\section{Al on Si: film stress, heating slope and a softening modulus}

Two aluminium films on thick silicon differ only in intrinsic stress. Between 20 and 80~$^\circ$C their stresses change at different rates. The task is to find the film's expansion coefficient $\alpha_f$, defined at zero stress, from these changes.

\subsection{Premises and data}

\begin{itemize}
\item Tension is positive. The stress $\sigma$ is equal in all in-plane directions, and the stress normal to the film is zero.
\item The response is reversible and linear elastic, $\sigma=M(T)\,\varepsilon$. Here $\varepsilon$ is the elastic in-plane strain, measured from the stress-free film at the same temperature, and $M$ is the biaxial modulus.
\item The substrate expands freely with coefficient $\alpha_s$, and the film follows it. Strains are kept to first order.
\item Both films have the same $M(T)$ and the same $\alpha_f$.
\end{itemize}

The model film has its (111) planes parallel to the surface. With $B=C_{11}+2C_{12}$ and normal strain $\varepsilon_n$, cubic elasticity gives
\begin{equation}
\sigma_n=\frac{B(2\varepsilon+\varepsilon_n)+4C_{44}(\varepsilon_n-\varepsilon)}{3}=0,
\qquad
\sigma-\sigma_n=2C_{44}(\varepsilon-\varepsilon_n).
\end{equation}
The first relation yields $\varepsilon-\varepsilon_n=3B\varepsilon/(B+4C_{44})$, so that
\begin{equation}
M=\frac{6C_{44}B}{B+4C_{44}}.
\label{eq:M}
\end{equation}

The compiled room-temperature constants of Al listed by Blaschke are $C_{11}=106.75$, $C_{12}=60.41$ and $C_{44}=28.34$~GPa. They give $M_1=114$~GPa, which the model places at $T_1=20\,^\circ$C. The compiled expansion coefficients at 293~K, listed by Kaye and Laby Online (NPL), are 23.1~ppm/K for Al and 2.6~ppm/K for Si. The model holds both constant up to $T_2=80\,^\circ$C. It also sets $d\ln M/dT=-b$, with an assumed softening coefficient $b=500$~ppm/K. Hence
\begin{equation}
M_2=M_1e^{-b\,\Delta T}=110\ \mathrm{GPa},
\qquad \Delta T=T_2-T_1 .
\end{equation}

The stresses at $T_1$ are chosen. Those at $T_2$ are model readings, generated by Eq.~(\ref{eq:finite}) below.

\begin{center}
\begin{tabular}{lrrr}
Film & $\sigma_1$ (MPa) & $\sigma_2$ (MPa) & $(\sigma_2-\sigma_1)/\Delta T$ (MPa/K)\\
\hline
A & 100 & -38.4 & -2.307\\
B & 300 & 155.7 & -2.406
\end{tabular}
\end{center}

\subsection{Wrong attempt: do not use}

\textbf{This attempt is wrong, and so is its answer.}

The stress changes because film and substrate expand differently. Multiplying the mismatch strain by the modulus gives
\begin{equation}
\sigma_2-\sigma_1=M_1(\alpha_s-\alpha_f)\,\Delta T
\qquad\mathrm{(wrong)} .
\label{eq:wrong}
\end{equation}
Solving for the film's expansion coefficient gives
\begin{equation}
\alpha_f^{\mathrm{wrong}}=\alpha_s-\frac{\sigma_2-\sigma_1}{M_1\,\Delta T}.
\label{eq:apparent}
\end{equation}
The readings then yield 22.93~ppm/K for film A and 23.80~ppm/K for film B. Since $M_1$, $\alpha_s$ and $\Delta T$ are common to both films, the different slopes are put down to different film expansion. Wrong conclusion: the larger intrinsic tension has raised the expansion coefficient of the aluminium.

\subsection{The symptom}

Detach both films from the silicon and heat them at zero stress from $T_1$ to $T_2$. The wrong coefficients predict free strains that differ by 52~ppm. Yet neither film now carries stress, and the premises give both the same $\alpha_f$. The answer contradicts the premises.

The readings also show where to look. On the substrate both films receive the same mismatch strain, so their difference in elastic strain stays fixed. Their difference in stress nevertheless falls from 200.0 to 194.1~MPa. A fixed strain difference with a changing stress difference requires a changing modulus.

\subsection{The faulty line}

The fault is Eq.~(\ref{eq:wrong}). Mismatch fixes the change of elastic \emph{strain}. The full change of stress is $M_2\varepsilon_2-M_1\varepsilon_1=M_1(\varepsilon_2-\varepsilon_1)+(M_2-M_1)\varepsilon_2$. The equation uses a constant modulus, and so omits $(M_2-M_1)\varepsilon_2$, the effect of the modulus change on the final strain. Equation~(\ref{eq:apparent}) then assigns the omitted part to $\alpha_f$.

\subsection{Mended derivation}

The film must match the substrate's length, so
\begin{equation}
\frac{d\varepsilon}{dT}=\alpha_s-\alpha_f .
\label{eq:strain}
\end{equation}
Differentiating the product $\sigma=M\varepsilon$ and replacing $\varepsilon$ by $\sigma/M$ gives
\begin{equation}
\frac{d\sigma}{dT}=M(\alpha_s-\alpha_f)+\sigma\,\frac{d\ln M}{dT}.
\label{eq:slope}
\end{equation}
At a given temperature the first term is the same for both films. Their slopes therefore differ by $(\sigma_B-\sigma_A)\,d\ln M/dT$, with no difference in $\alpha_f$. At $T_1$ the model slopes are -2.377~MPa/K for A and -2.477~MPa/K for B.

For the whole interval, integrate Eq.~(\ref{eq:strain}) with constant expansion coefficients:
\begin{equation}
\frac{\sigma_2}{M_2}-\frac{\sigma_1}{M_1}=(\alpha_s-\alpha_f)\,\Delta T .
\label{eq:finite}
\end{equation}
Subtracting this equation for A from that for B removes the expansion coefficients:
\begin{equation}
\frac{M_2}{M_1}=\frac{\sigma_{B2}-\sigma_{A2}}{\sigma_{B1}-\sigma_{A1}}=0.9704.
\end{equation}
The pair of films thus supplies the modulus ratio. With $M_1$ known, Eq.~(\ref{eq:finite}) gives
\begin{equation}
\alpha_f=\alpha_s-\frac{1}{\Delta T}\left(\frac{\sigma_2}{M_2}-\frac{\sigma_1}{M_1}\right).
\end{equation}
The result is 23.10~ppm/K for A and 23.10~ppm/K for B. Both equal the value used to generate the readings, as they must.

\subsection{What the slope does measure}

Let $e(T)$ be the film's total in-plane strain relative to its stress-free length at $T_1$. Then $e=\alpha_f(T-T_1)+\sigma/M(T)$, and its temperature derivative at constant stress is
\begin{equation}
\left(\frac{\partial e}{\partial T}\right)_{\sigma}
=\alpha_f-\frac{\sigma}{M}\frac{d\ln M}{dT}.
\end{equation}
By Eq.~(\ref{eq:slope}) this equals $\alpha_s-(d\sigma/dT)/M$. The local slope, divided by the local modulus and subtracted from $\alpha_s$, therefore gives the expansion coefficient \emph{at held stress}. It depends on stress because the compliance $1/M$ depends on temperature. The slip is to read it as a change in the zero-stress coefficient $\alpha_f$.

\subsection{Size of the error}

Inserting Eq.~(\ref{eq:finite}) into Eq.~(\ref{eq:apparent}) gives the error over the interval:
\begin{equation}
\alpha_f^{\mathrm{wrong}}-\alpha_f
=\frac{\sigma_2}{\Delta T}\left(\frac{1}{M_2}-\frac{1}{M_1}\right).
\end{equation}
Since $M_2<M_1$, the error has the sign of $\sigma_2$. Film A ends in compression and its coefficient comes out too low, by $-0.17$~ppm/K. Film B ends in tension and its coefficient comes out too high, by 0.70~ppm/K, or 3.0\,\% of $\alpha_f$.

At which initial stress would the wrong method happen to give the right coefficient? The plot shows $\alpha_f^{\mathrm{wrong}}$ against $\sigma_1$ for heating from 20 to 80~$^\circ$C, with $b=500$~ppm/K held fixed. The line rises with $\sigma_1$ and crosses the true $\alpha_f$ only at $\sigma_1=140$~MPa, where the film ends the heating free of stress.

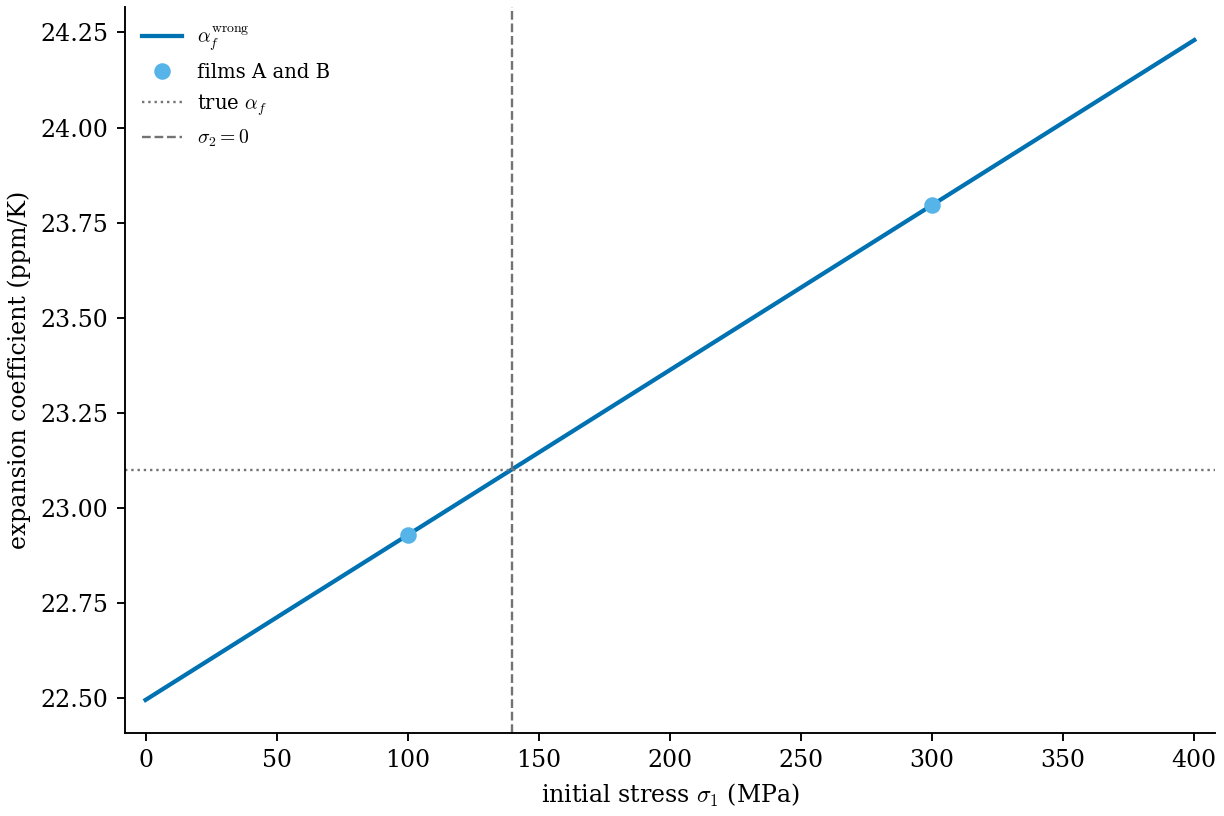

The error carries over to predictions. Take a third film C, identical except that its stress is zero at $T_1$. Equation~(\ref{eq:finite}) gives
\begin{equation}
\sigma_{C2}=M_2(\alpha_s-\alpha_f)\,\Delta T=-135.5\ \mathrm{MPa}.
\end{equation}
Using film B's wrong coefficient in Eq.~(\ref{eq:wrong}) gives -144.3~MPa instead. The difference is
\begin{equation}
\sigma_{C2}^{\mathrm{wrong}}-\sigma_{C2}
=-\left(1-\frac{M_2}{M_1}\right)\sigma_{B1}
=-8.9\ \mathrm{MPa}.
\end{equation}
This is the softening loss of film B's initial stress, wrongly transferred to a film that had no initial stress to lose. These error sizes belong to the model with the assumed $b$.